# Where does the tunnelling happen?

A particle crosses a one-dimensional barrier 0.4 eV high. I have two models with the same height and the same curvature at the top: an inverted parabola, which falls away forever, and an Eckart barrier, which levels off smoothly to zero on both sides. Both transmission formulas are analytic. The upper panel shows the chance of getting through at energy $E$. The lower one multiplies it by the Boltzmann factor $e^{-\beta E}$, with $\beta=1/k_BT$, to show which energies carry the thermal traffic.

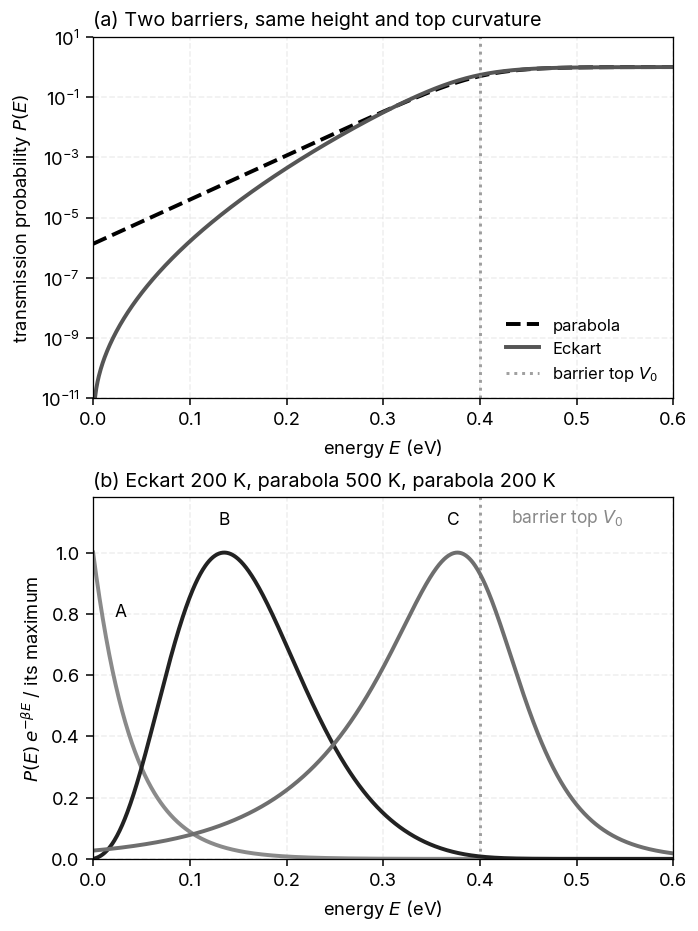

B and C are humps. A isn't: it is highest at the left edge and only falls. Why would one curve have no preferred energy inside the plot?

**Idea: a race between two slopes.** Transmission rises with energy while the Boltzmann population falls. On a log scale, the population loses $5040/T$ decades per eV ($T$ in kelvin):

- 200 K: 25 decades per eV
- 500 K: 10 decades per eV

**Dashed line, upper panel.** It is straight well below the top, so the parabola gains at a fixed rate. From 0 to 0.2 eV it climbs about 3 decades, or 15 per eV.

That beats 10, so at 500 K the product grows until the dashed line bends over near the barrier top. This is C. But 15 loses to 25, so at 200 K the product shrinks from the very start. This is A. Its maximum sits at zero only because I start counting energies there; the parabola itself has no floor.

The changeover comes when the slopes tie: $T\approx5040/15\approx340$ K. So a crossover temperature can be read off with a ruler.

**Solid line.** This one is curved, steep at low energy and gentler higher up, so it can win the race first and lose it later. B must then be Eckart at 200 K, with its peak where the solid line climbs at 25 decades per eV.

Quick check: between 0.1 and 0.2 eV the solid line rises by about 2.4 decades, an average of 24 per eV. The tie should fall inside that interval. Dropping a line from B's summit to the energy axis confirms it.

**What this does to the rate.** Each lower curve is scaled to its own maximum, so their heights can't be compared. I need the tunnelling factor, the thermal transmission divided by its classical value:

| | Parabola | Eckart |
|---|---:|---:|
| 500 K | 2.56 | 2.34 |
| 200 K | 39,000 | 680 |

At 500 K the traffic passes near the top, where the two barriers were matched, and the factors nearly agree. At 200 K it runs far below, where the upper panel shows the two transmissions separating. Curvature at the top is then no longer enough: I need to know the shape of the barrier lower down.